CURRENT PLATEAU OF A HOT HIGH-FIELD DOMAIN

When a conductor turns from low to high resistivity on heating, a voltage can divide it into a hot insulating domain and cooler metal in series. The walls of the domain are stationary at one current density. Extra voltage then lengthens the domain and leaves the current nearly unchanged. The derivation below obtains this plateau current, the correction for a domain of finite length, and the relation between length and voltage.

1. Premises and conventions

A straight bar of length L has a square cross-section of side b. The coordinate x runs along the bar. The following premises hold throughout.

(a) The temperature T depends on x and, in section 7, on time. It is uniform over each cross-section.

(b) The resistivity is r_m for T < T_c and r_i for T ≥ T_c, with r_i > r_m > 0. There is no hysteresis. "Metal" denotes the state with r_m and "insulator" the state with r_i.

(c) The thermal conductivity κ is the same constant in both states.

(d) The four side faces lose the heat flux h(T − T₀) to surroundings at T₀ < T_c, with h constant.

(e) The end faces pass current but no heat. Contact voltages and thermoelectric effects are left out of the model.

Conservation of charge makes the current density J the same at every x. Ohm's law gives the field E = rJ, where r is the local resistivity, and the Joule heat per volume is rJ². J is taken as positive.

A slice of thickness dx has volume b² dx and side area 4b dx. Its heat loss per volume is therefore H(T − T₀), with

H = 4h/b.

Let θ = T − T₀ and θ_c = T_c − T₀. In a stationary state, the net heat conducted into the slice plus the Joule heat equals the side loss:

κ θ″ + rJ² − Hθ = 0.   (1)

A prime denotes d/dx. All terms in (1) are heat rates per volume. The heat sources are finite, so no heat is released in the plane of a wall itself. Both θ and κθ′ are therefore continuous there, and since κ is constant, θ′ is continuous too.

2. Uniform states and the gap between them

For uniform θ, equation (1) reduces to θ = rJ²/H. The two states have the temperature rises

θ_m = r_m J²/H,   θ_i = r_i J²/H.   (2)

The metal state requires θ_m < θ_c, hence J² < Hθ_c/r_m. The insulating state requires θ_i ≥ θ_c, hence J² ≥ Hθ_c/r_i. Since r_i > r_m, there is an interval of current density in which both states are possible:

Hθ_c/r_i ≤ J² < Hθ_c/r_m.   (3)

The same conditions look different in terms of the field. With J = E/r, the temperature rise is θ = E²/(rH). The uniform metal requires E² < r_m Hθ_c, and the uniform insulator requires E² ≥ r_i Hθ_c. For a mean field between √(r_m Hθ_c) and √(r_i Hθ_c), no uniform stationary state exists. A stationary bar at such a voltage must be non-uniform.

3. One stationary wall

Consider first a single wall at x = 0 in a very long bar, with insulator at x < 0 and metal at x > 0. Define the thermal length

ℓ = √(κ/H).

On each side r is constant, so (1) is linear. Its solutions are the uniform value plus exponentials exp(±x/ℓ). Far from the wall the temperature must approach θ_i on the left and θ_m on the right, which removes the growing exponentials. The wall is the place where θ = θ_c, so

x < 0:   θ = θ_i − (θ_i − θ_c) exp(x/ℓ),
x > 0:   θ = θ_m + (θ_c − θ_m) exp(−x/ℓ).

At x = 0 the slope from the left is −(θ_i − θ_c)/ℓ, and from the right it is −(θ_c − θ_m)/ℓ. Continuity of the slope gives

θ_i − θ_c = θ_c − θ_m,   or   θ_i + θ_m = 2θ_c.   (4)

The switching temperature lies midway between the two plateau temperatures. Inserting (2) gives (r_i + r_m)J²/H = 2θ_c. The current density of a stationary wall is thus

J_p² = 2H(T_c − T₀)/(r_m + r_i).   (5)

This value is compatible with both states. The mean resistivity (r_m + r_i)/2 lies between r_m and r_i, so J_p² = Hθ_c/[(r_m + r_i)/2] lies inside the interval (3). The thermal conductivity has dropped out: it sets the width ℓ of the wall, but not the current at which the wall stands still.

4. The same result from a balance of areas

A second route does not use the exponential profile. Multiply (1) by θ′ and integrate over the long bar. The first term becomes the change of κθ′²/2, which vanishes because the slope is zero at both far ends. What remains is

∫ [r(θ)J² − Hθ] dθ = 0,   from θ_m to θ_c with r = r_m, and from θ_c to θ_i with r = r_i.

The Joule part of the integral is

J²[r_m(θ_c − θ_m) + r_i(θ_i − θ_c)] = (r_i² − r_m²)J⁴/H − (r_i − r_m)J²θ_c.

The loss part is

H(θ_i² − θ_m²)/2 = (r_i² − r_m²)J⁴/(2H).

Their difference can be factored:

(r_i − r_m) J² [(r_i + r_m)J²/(2H) − θ_c] = 0.   (6)

Since r_i > r_m and J > 0, the bracket must vanish, and (5) follows again. In a graph of net heating rJ² − Hθ against θ, the condition says that the area of net cooling between θ_m and θ_c equals the area of net heating between θ_c and θ_i.

5. A domain of finite length

Now place an insulating domain of length w in the middle of a bar of length L, with 0 < w < L. Put x = 0 at the centre. The walls are at x = ±w/2, and the metal sections each have length (L − w)/2. By symmetry θ′ = 0 at the centre, and by premise (e) θ′ = 0 at the ends. For x ≥ 0 the solutions of (1) with θ = θ_c at the wall are

0 ≤ x ≤ w/2:   θ = θ_i − (θ_i − θ_c) cosh(x/ℓ)/cosh(w/2ℓ),
w/2 ≤ x ≤ L/2:   θ = θ_m + (θ_c − θ_m) cosh((L/2 − x)/ℓ)/cosh((L − w)/2ℓ).

Here w/2ℓ means w/(2ℓ), and likewise for similar fractions. With the abbreviations

t_i = tanh(w/2ℓ),   t_m = tanh((L − w)/2ℓ),

continuity of the slope at x = w/2 reads

(θ_i − θ_c) t_i = (θ_c − θ_m) t_m.

Insert (2) and collect the terms with J²:

J² = Hθ_c (t_i + t_m)/(r_i t_i + r_m t_m).   (7)

It remains to check that each section is on its proper side of T_c. From (7),

θ_i − θ_c = θ_c t_m (r_i − r_m)/(r_i t_i + r_m t_m),
θ_c − θ_m = θ_c t_i (r_i − r_m)/(r_i t_i + r_m t_m).

Both are positive. The temperature therefore falls steadily from the centre to the end of the bar and passes θ_c at the assumed wall position. Every length between 0 and L has its own stationary solution and its own current density.

Comparing (7) with (5) gives the relative deviation from the plateau:

J²/J_p² − 1 = (r_i − r_m)(t_m − t_i)/[2(r_i t_i + r_m t_m)].   (8)

At w = L/2 the deviation is zero. A shorter domain needs a larger current, and a longer one a smaller current.

To bound the deviation, let d be the smaller of w and L − w, and let t = tanh(d/2ℓ). Both t_i and t_m lie between t and 1. Hence |t_m − t_i| < 1 − t, while the denominator of (8) is at least 2(r_i + r_m)t. Since (1 − t)/(2t) = 1/[exp(d/ℓ) − 1],

|J²/J_p² − 1| < [(r_i − r_m)/(r_i + r_m)] / [exp(d/ℓ) − 1].   (9)

The bound decays exponentially with d/ℓ. This gives "walls far apart" a definite meaning: the walls must be many thermal lengths from each other, and L − w, twice the distance from a wall to its nearest end, must also be many thermal lengths.

6. Voltage and domain length

The voltage is the integral of rJ along the bar:

V = J[r_m L + (r_i − r_m)w].   (10)

If J is set equal to J_p, this becomes a straight line in w, and the length is

w ≈ (V/J_p − r_m L)/(r_i − r_m).   (11)

Each increment of voltage δV adds the length δV/[(r_i − r_m)J_p]. It converts metal, with field r_m J_p, into insulator, with field r_i J_p.

The slope of the plateau follows from (7) and (10) without setting J = J_p. Let q = t_i/t_m. Equation (7) becomes J² = Hθ_c(1 + q)/(r_m + r_i q), and its logarithmic derivative is

d ln J²/dq = 1/(1 + q) − r_i/(r_m + r_i q) = −(r_i − r_m)/[(1 + q)(r_m + r_i q)].

For q itself, use d ln tanh(w/2ℓ)/dw = 1/[ℓ sinh(w/ℓ)] and the corresponding expression for t_m, in which w enters with the opposite sign. Then

d ln q/dw = S/ℓ,   S = 1/sinh(w/ℓ) + 1/sinh((L − w)/ℓ).

Combining the two derivatives, with a factor 1/2 to pass from J² to J,

d ln J/dw = −(r_i − r_m) q S/[2ℓ(1 + q)(r_m + r_i q)].

This is negative, so the current falls as the domain grows. Now define the dimensionless number

Z = [r_m L + (r_i − r_m)w] q S/[2ℓ(1 + q)(r_m + r_i q)].

Differentiating (10) gives

dV/dw = J(r_i − r_m)(1 − Z),   (12)

and the ratio of the relative changes in current and voltage is

d ln J/d ln V = −Z/(1 − Z).   (13)

A simple bound on Z completes the argument. The bracket r_m L + (r_i − r_m)w is smaller than r_i L, the factor q/(r_m + r_i q) is smaller than 1/r_i, and 1/(1 + q) is smaller than 1. Therefore

Z < LS/(2ℓ).   (14)

If LS < 2ℓ, then Z < 1 and a higher voltage belongs to a longer domain. If LS is much smaller than 2ℓ, the relative change of current is much smaller than that of voltage.  The plateau has a slight downward slope, because (13) is negative for 0 < Z < 1.

7. Why a fixed voltage holds the length

A stationary solution need not be restored after a disturbance. The motion of a wall decides this point. Add three premises: the heat capacity per volume C is constant, the change of state has no latent heat, and the walls are far enough apart to move independently, each with the steady profile that belongs to the instantaneous J.

Let a wall move at velocity v, with insulator on its left. Positive v enlarges the insulator. With z = x − vt, where t now denotes time, the heat equation Cθ̇ = κθ″ + rJ² − Hθ becomes

κθ″ + Cvθ′ + rJ² − Hθ = 0,

with primes for d/dz. Write D_i = θ_i − θ_c and D_m = θ_c − θ_m, both positive inside the interval (3). The profile is θ_i − D_i exp(pz) for z < 0 and θ_m + D_m exp(−sz) for z > 0, with p and s positive. Substitution gives

κp² + Cvp = H,   κs² − Cvs = H.

Thus p and −s are the two roots of κk² + Cvk − H = 0. Their product and sum give ps = H/κ and s − p = Cv/κ. Continuity of the slope adds D_i p = D_m s. These three relations determine the velocity:

v = [√(κH)/C] (D_i − D_m)/√(D_i D_m).   (15)

From (2) and (5), D_i − D_m = θ_i + θ_m − 2θ_c = 2θ_c(J²/J_p² − 1). The insulator therefore advances for J > J_p and retreats for J < J_p.

At fixed voltage, (10) gives J = V/[r_m L + (r_i − r_m)w]. Suppose the domain becomes slightly too long. The resistance is then too high, J drops below J_p, and both walls retreat. If the domain becomes too short, J exceeds J_p and both walls advance. Under the premises of this section, the voltage source restores the length. A source of fixed current supplies no such correction, since J does not respond to w.

8. Numerical illustration: donor-doped BaTiO₃ ceramic

A donor-doped BaTiO₃ ceramic with a positive temperature coefficient of resistance is represented by the two-level model above. The results are those of the model and not measured properties of a ceramic.

The bar has side b = 0.5 mm and length L = 40 mm, in surroundings at T₀ = 300 K. The assumed material parameters are T_c = 400 K, r_m = 0.05 Ω m, r_i = 1 Ω m and κ = 3 W/(m K). The assumed heat-transfer coefficient is h = 100 W/(m² K).

Step 1, heat loss and thermal length. H = 4h/b = 8.00 × 10⁵ W/(m³ K), and ℓ = √(κ/H) = 1.94 mm.

Step 2, plateau current. Equation (5) gives J_p = 1.23 × 10⁴ A/m². Multiplication by b² gives the current I_p = 3.086 mA.

Step 3, temperatures and fields. Far from the walls, (2) gives 490 K in the insulator and 310 K in the metal. Their mean is T_c, as (4) requires. The fields are r_i J_p = 123 V/cm and r_m J_p = 6.17 V/cm.

Step 4, range without uniform states. By section 2, the uniform metal ends at L√(r_m Hθ_c) = 80 V, and the uniform insulator begins at L√(r_i Hθ_c) = 358 V. The four voltages chosen below lie between these limits.

Step 5, length and current. For each voltage, the first length comes from the plateau relation (11). The second length and the current come from solving (7) and (10) together.

V = 150 V: plateau length 10.69 mm; full solution 10.66 mm and 3.092 mA.
V = 200 V: plateau length 14.95 mm; full solution 14.95 mm and 3.087 mA.
V = 250 V: plateau length 19.21 mm; full solution 19.21 mm and 3.086 mA.
V = 300 V: plateau length 23.48 mm; full solution 23.48 mm and 3.086 mA.

Step 6, flatness. At the lowest and highest of these voltages, LS/(2ℓ) is 0.084 and 0.0042. S is a convex function of w, so its largest value on the interval between the two lengths occurs at an end. Hence LS < 2ℓ throughout that interval, and by (12) and (14) the voltage rises with the domain length.

From the first line to the last, the voltage doubles and the domain grows by 12.8 mm. The current falls by 0.19 percent. In this model bar the added voltage is taken up by added insulating length, at a current set by (5).

The current stays almost exactly at the plateau value I_p over the middle range of domain lengths, rises above it for a short domain and falls below it when the domain nearly fills the bar. Plotted is the current b²J from (7) against w, with the bar length L = 40 mm, the thermal length ℓ = 1.94 mm and all other parameters held at the values above.

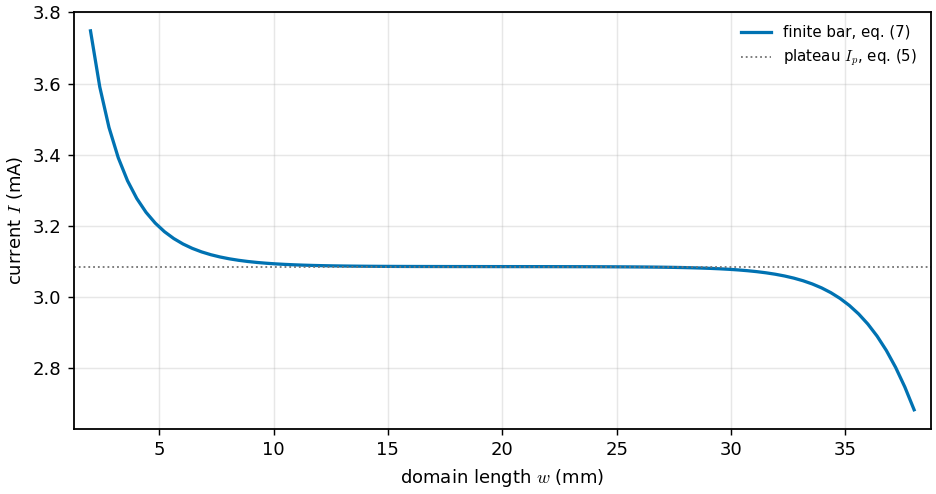

